Secular radiative cascade: dressed populations, widths and line weights

MODEL AND CONVENTIONS

A two-level emitter has ground state |g⟩, excited state |e⟩, transition frequency ω₀ and lowering operator σ = |g⟩⟨e|, with σz = 2σ†σ − 1. It is driven at frequency ω_L with Rabi frequency Ω > 0 and detuning Δ = ω_L − ω₀. All frequencies are angular. The couplings to the drive and to the radiative bath are taken in the rotating-wave approximation. The bath is Markovian, is in its vacuum state and has a flat spectrum across the emitted lines, so a single energy decay rate Γ describes it. The model has no other relaxation or dephasing.

The generalised Rabi frequency Ω′ and the mixing angle θ, with 0 < θ < π/2, are defined by

  Ω′ = √(Ω² + Δ²),  sin 2θ = Ω/Ω′,  cos 2θ = −Δ/Ω′.

Write s = sin θ, c = cos θ and q = s⁴ + c⁴. Then

  s²c² = (Ω/Ω′)²/4,  s² − c² = Δ/Ω′,
  q = 1 − 2c²s² = (Δ² + Ω²/2)/Ω′².  (1)

The steady-state spectrum of the emitted photon flux is

  S(ω) = (Γ/π) Re ∫₀^∞ exp(iωτ) C(τ) dτ,  C(τ) = ⟨σ†(0)σ(τ)⟩.

Its integral over ω is the total flux Γ⟨σ†σ⟩. A term w exp(−iω_aτ − γτ) in C, with w real, contributes Γw ℒ(ω − ω_a; γ), where ℒ(x; γ) = (γ/π)/(x² + γ²) has unit area. We call Γw the weight of the line and γ its width, so widths are half widths at half maximum. For γ = 0 the line is a delta function.

For a Markovian bath the quantum regression theorem gives C(τ) = Tr[σX(τ)], where X starts from ρσ† and evolves under the same master equation as the density operator ρ.

RESULT

Label the upper dressed state 1 and the lower one 2. For Ω′ ≫ Γ the transition rates are Γc⁴ for 1 → 2 and Γs⁴ for 2 → 1. The steady populations and the decay rates of populations and coherences are

  π₁ = s⁴/q,  π₂ = c⁴/q,
  Γ_pop = Γq,  Γ_coh = Γ(1/2 + s²c²).  (2)

With ν = ω − ω_L, the spectrum is

  S = W_el δ(ν) + W_in ℒ(ν; Γ_pop) + W_sb [ℒ(ν − Ω′; Γ_coh) + ℒ(ν + Ω′; Γ_coh)],

and the elastic, inelastic central and sideband weights are

  W_el = Γs²c²(π₁ − π₂)²,
  W_in = Γs²c²·4π₁π₂,
  W_sb = Γs⁴c⁴/q.  (3)

Since π₁ + π₂ = 1, the two central weights add up to Γs²c².

ROUTE A: THE CASCADE DOWN THE DRESSED LADDER

A1. Dressed states

Treat the drive as a quantised mode with annihilation operator b and coupling ħλ(bσ† + b†σ). The states |e,N⟩ and |g,N+1⟩, where N counts drive photons, form a closed pair. The first lies at −ħΔ relative to the second, and their coupling is ħλ√(N+1). Take the photon number so large that 2λ√(N+1) can be replaced by one value Ω for all occupied pairs. The eigenstates are

  |1,N⟩ = c|e,N⟩ + s|g,N+1⟩,
  |2,N⟩ = −s|e,N⟩ + c|g,N+1⟩,

with energies ħ[(N+1)ω_L − Δ/2 ± Ω′/2], the upper sign belonging to state 1.

A2. Transition amplitudes

Emission into the bath turns |e,N⟩ into |g,N⟩ = s|1,N−1⟩ + c|2,N−1⟩, one rung down. The amplitudes A_ij = ⟨j,N−1|σ|i,N⟩ for the steps i → j are therefore

  A₁₁ = sc and A₂₂ = −sc, at frequency ω_L,
  A₁₂ = c², at frequency ω_L + Ω′,
  A₂₁ = −s², at frequency ω_L − Ω′.

The golden rule gives the rates ΓA_ij², which are Γc⁴ for 1 → 2 and Γs⁴ for 2 → 1. The total rate out of |1,N⟩ is Γc², and that out of |2,N⟩ is Γs².

A3. Secular master equation

Split σ into its three frequency components, σ = σ₀ + σ₊ + σ₋:

  σ₀ = sc Σ_N (|1,N−1⟩⟨1,N| − |2,N−1⟩⟨2,N|),
  σ₊ = c² Σ_N |2,N−1⟩⟨1,N|,
  σ₋ = −s² Σ_N |1,N−1⟩⟨2,N|.

The damping term is Γ𝒟[σ]ρ, with 𝒟[J]ρ = JρJ† − (J†Jρ + ρJ†J)/2. In the interaction picture, products of two different components oscillate at Ω′ or at twice that frequency. The secular approximation drops them for Ω′ ≫ Γ and leaves Γ(𝒟[σ₀] + 𝒟[σ₊] + 𝒟[σ₋])ρ. The steps 1 → 1 and 2 → 2 have the same frequency, so they stay together in σ₀.

For any operator X that obeys this master equation, define the ladder sums X_ij = Σ_N ⟨i,N|X|j,N−k⟩ at a fixed integer k. Because the amplitudes do not depend on N, these sums obey closed equations:

  dX₁₁/dt = −ikω_L X₁₁ − Γc⁴X₁₁ + Γs⁴X₂₂,
  dX₂₂/dt = −ikω_L X₂₂ + Γc⁴X₁₁ − Γs⁴X₂₂,
  dX₁₂/dt = −[i(kω_L + Ω′) + Γ_coh] X₁₂,
  dX₂₁/dt = −[i(kω_L − Ω′) + Γ_coh] X₂₁.  (4)

The damping of X₁₂ has two parts. The coherence leaves a rung at the mean of the two departure rates, (Γc² + Γs²)/2 = Γ/2. It is also fed from the rung above through σ₀, with coefficient ΓA₁₁A₂₂ = −Γs²c². This feed has a negative sign and so adds to the damping, which gives Γ_coh = Γ(1/2 + s²c²).

A4. Populations

For X = ρ and k = 0, the diagonal sums are the populations, and the off-diagonal sums decay to zero. With π₂ = 1 − π₁,

  dπ₁/dt = Γs⁴ − Γqπ₁.

The population relaxes at Γ_pop = Γq towards π₁ = s⁴/q. This completes (2).

A5. Line weights

For X(0) = ρσ† and k = 1, the steady state gives X_ij(0) = π_i A_ij, and the correlation function is C(τ) = Σ_ij A_ij X_ij(τ).

By (4), the term with X₁₂ is a line at ω_L + Ω′ with width Γ_coh and weight Γc⁴π₁. The term with X₂₁ is a line at ω_L − Ω′ with the same width and weight Γs⁴π₂. Both weights equal Γs⁴c⁴/q: in the steady state the cascade makes as many steps 1 → 2 as steps 2 → 1.

The diagonal terms contribute sc(X₁₁ − X₂₂). Take out their common factor exp(−iω_Lτ). The sum X₁₁ + X₂₂ is then conserved and equals sc(π₁ − π₂). The difference starts at sc and relaxes at the rate Γ_pop to (π₁ − π₂) times the sum. Using 1 − (π₁ − π₂)² = 4π₁π₂, the central part of C is

  s²c² [(π₁ − π₂)² + 4π₁π₂ exp(−Γ_pop τ)] exp(−iω_Lτ).

The undamped term gives W_el and the damped term gives W_in, which completes (3).

ROUTE B: POLES AND RESIDUES OF THE BLOCH EQUATIONS

B1. Equations of motion and steady state

Treat the drive as a classical field and keep the basis |e⟩, |g⟩. In the frame rotating at ω_L the Hamiltonian is

  H = ħ[−Δσ†σ + (Ω/2)(σ + σ†)],

and the damping term Γ𝒟[σ]ρ, with 𝒟 as defined in A3, is kept whole. With u = Γ/2 − iΔ, the master equation gives

  d⟨σ⟩/dt = −u⟨σ⟩ + (iΩ/2)⟨σz⟩,
  d⟨σ†⟩/dt = −u*⟨σ†⟩ − (iΩ/2)⟨σz⟩,
  d⟨σz⟩/dt = iΩ(⟨σ⟩ − ⟨σ†⟩) − Γ(⟨σz⟩ + 1).  (5)

Set the derivatives to zero and write K = Δ² + Ω²/2 + Γ²/4. The excited population n and the mean dipole m are

  n = ⟨σ†σ⟩ = (Ω/2)²/K,  m = ⟨σ⟩ = −2inu*/Ω.

Since 1 − 2n = |u|²/K, it follows that |m|² = n(1 − 2n).

B2. Fluctuations

Let δA = A − ⟨A⟩, and let y₁, y₂, y₃ be the correlations ⟨δσ†(0)δA(τ)⟩ for A = σ, σ†, σz. In the laboratory frame,

  C(τ) = [|m|² + y₁(τ)] exp(−iω_Lτ),

so the elastic weight is Γn(1 − 2n). By the regression theorem, the three correlations obey (5) without its constant term. The identities σ†σ† = 0 and σ†σz = −σ† give their initial values:

  y₁(0) = n − |m|² = 2n²,
  y₂(0) = −(m*)² = 4n²u²/Ω²,
  y₃(0) = −2n⟨σ†⟩ = −4in²u/Ω.

The Laplace transforms Y_j(p) = ∫₀^∞ exp(−pτ) y_j(τ) dτ satisfy

  (p + u)Y₁ − (iΩ/2)Y₃ = y₁(0),
  (p + u*)Y₂ + (iΩ/2)Y₃ = y₂(0),
  −iΩY₁ + iΩY₂ + (p + Γ)Y₃ = y₃(0).

The determinant of this system is

  P(p) = (p + Γ)[(p + Γ/2)² + Δ²] + Ω²(p + Γ/2).

By Cramer's rule,

  P Y₁ = [(p + Γ)(p + u*) + Ω²/2] y₁(0) + (Ω²/2) y₂(0) + (iΩ/2)(p + u*) y₃(0).

Inserting the initial values and using u + u* = Γ gives

  Y₁(p) = 2n² [(p + Γ)² + Ω²/2]/P(p).  (6)

A simple root p_j of P contributes R_j exp(p_jτ) to y₁, where R_j is the residue of (6). It describes a line at ν = −Im p_j with width −Re p_j and weight Γ Re R_j. The imaginary part of R_j adds a dispersive term that is odd about the line centre.

B3. Widths

To first order in Γ,

  P(p) = p(p² + Ω′²) + Γ(2p² + Δ² + Ω²/2).

At Γ = 0 the roots are p₀ = 0 and p₀ = ±iΩ′. Each is simple and moves by

  δp = −Γ(2p₀² + Δ² + Ω²/2)/(3p₀² + Ω′²).

For p₀ = 0 this is −Γ(Δ² + Ω²/2)/Ω′². For p₀ = ±iΩ′ it is −Γ[1/2 + (Ω/Ω′)²/4]. By (1), these shifts are −Γ_pop and −Γ_coh as given in (2).

B4. Populations and rates

The Hamiltonian can be written H = ħ(Ω′Z − Δ)/2, where Z = [−Δσz + Ω(σ + σ†)]/Ω′ has eigenvalues ±1. The population difference of its upper and lower eigenstates is thus ⟨Z⟩. The steady state of B1 gives

  π₁ − π₂ = Δ(Ω′² + Γ²/4)/(KΩ′).  (7)

For Γ/Ω′ → 0, K tends to qΩ′², and (7) tends to (s² − c²)/q = (s⁴ − c⁴)/q. Hence π₁ = s⁴/q and π₂ = c⁴/q.

At Γ = 0, Z is conserved, so it is the mode belonging to p₀ = 0 and relaxes at Γ_pop. A two-state process with this relaxation rate and these populations has the rate Γ_pop π₂ = Γc⁴ for 1 → 2 and Γ_pop π₁ = Γs⁴ for 2 → 1.

B5. Weights

In the same limit n tends to s²c²/q, so n² tends to π₁π₂. The residues of (6) tend to 2n²(p₀² + Ω²/2)/(3p₀² + Ω′²). With (1), they are

  at p₀ = 0:  n²Ω²/Ω′² = s²c²·4π₁π₂,
  at p₀ = ±iΩ′:  n²(Δ² + Ω²/2)/Ω′² = s⁴c⁴/q.

The elastic part becomes

  n(1 − 2n) = s²c²(s² − c²)²/q² = s²c²(π₁ − π₂)².

Multiplication by Γ gives the three weights in (3).

WHAT EACH ROUTE ASSUMES

Both routes assume two levels, the rotating-wave approximation, a flat Markovian vacuum bath, no further dephasing and a steady state. Both use the regression theorem to obtain C(τ).

Route A assumes a quantised drive whose photon number is large compared with its spread and with the number of photons scattered, so that all occupied rungs share one Ω. It needs no definite phase of the drive, because the initial values in A5 involve the k = 0 sums of ρ alone. It imposes Ω′ ≫ Γ at the start, on the master equation. This condition involves Ω′, so it can be met by a strong drive or by a large detuning.

Route B assumes a classical monochromatic drive of fixed amplitude and phase. It makes no secular approximation, so (6) and (7) hold for any Γ/Ω′ within the model. The condition Ω′ ≫ Γ enters at the end, in the expansion of the roots, residues and populations.

Route B also fixes the order of the corrections. Reversing the signs of both p and Γ reverses the sign of P and leaves the numerator of (6) unchanged. Since P has real coefficients, Re p_j is odd in Γ, while Im p_j and Re R_j are even. The quantities n and (7) are even too. At fixed θ, the populations, the line positions in units of Ω′, and the widths and weights in units of Γ therefore have no correction of first order in Γ/Ω′. Their expansions proceed in powers of (Γ/Ω′)².

EXAMPLE: A DRIVEN TRANSMON

Model a transmon as a two-level emitter under the premises above, with Ω/2π = 100 MHz, Δ/2π = 50 MHz and an assumed radiative rate Γ/2π = 5 MHz. The numbers below belong to this model. They follow from Ω′/2π = 111.8 MHz, θ = 58.3° and Γ/Ω′ = 0.0447.

The rate for 1 → 2 is 0.0764 Γ, and the rate for 2 → 1 is 0.524 Γ. The cascade therefore spends more time in state 1, which at this positive detuning has the larger ground-state component.

In each line below, the first value is the secular result (2) or (3). The second comes from route B without expansion, using (7), the elastic weight Γn(1 − 2n), and the roots and residues of (6).

  Population π₁:  0.87268;  0.87255
  Sideband offset/2π:  111.80 MHz;  111.79 MHz
  Central width/2π:  3.00000 MHz;  3.00004 MHz
  Sideband width/2π:  3.50000 MHz;  3.49998 MHz
  W_el/Γ:  0.1111;  0.1112
  W_in/Γ:  0.08889;  0.08882
  W_sb/Γ, each sideband:  0.06667;  0.06651

The largest relative difference between the two sets is 0.23 %, to be compared with (Γ/Ω′)² = 0.20 %. The secular weights, with both sidebands counted, add up to Γs²c²/q, a total flux of 1.05 × 10⁷ photons per second, of which 33.3 % is scattered elastically.

The inelastic lines dominate near resonance and the elastic line takes over at large detuning, as the secular weights (3) show when plotted against Δ at fixed Ω/2π = 100 MHz. At Δ = 0 the dressed populations are equal, so W_el vanishes while W_in = Γ/4 and W_sb = Γ/8; far from resonance W_in falls off fastest. The weights are even in Δ, and the vertical line marks the example's Δ/2π = 50 MHz.

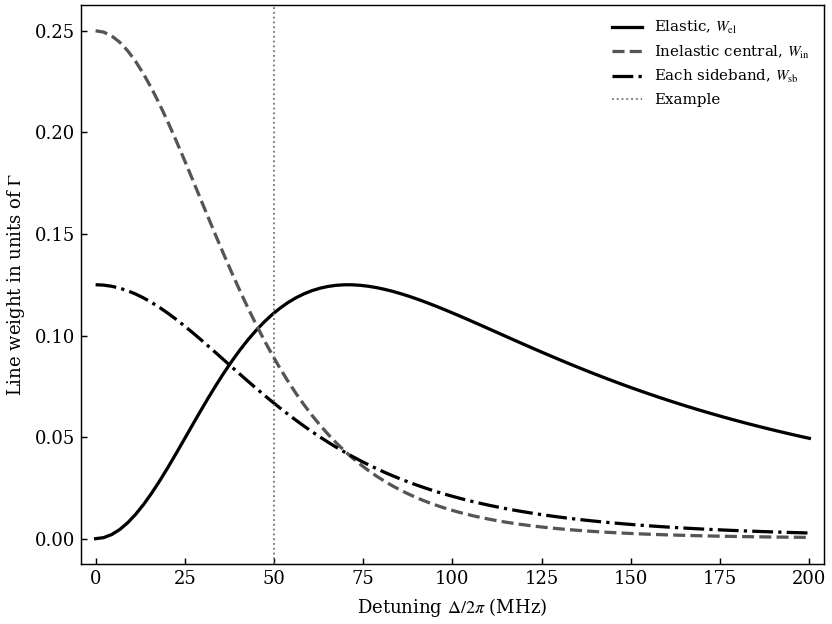

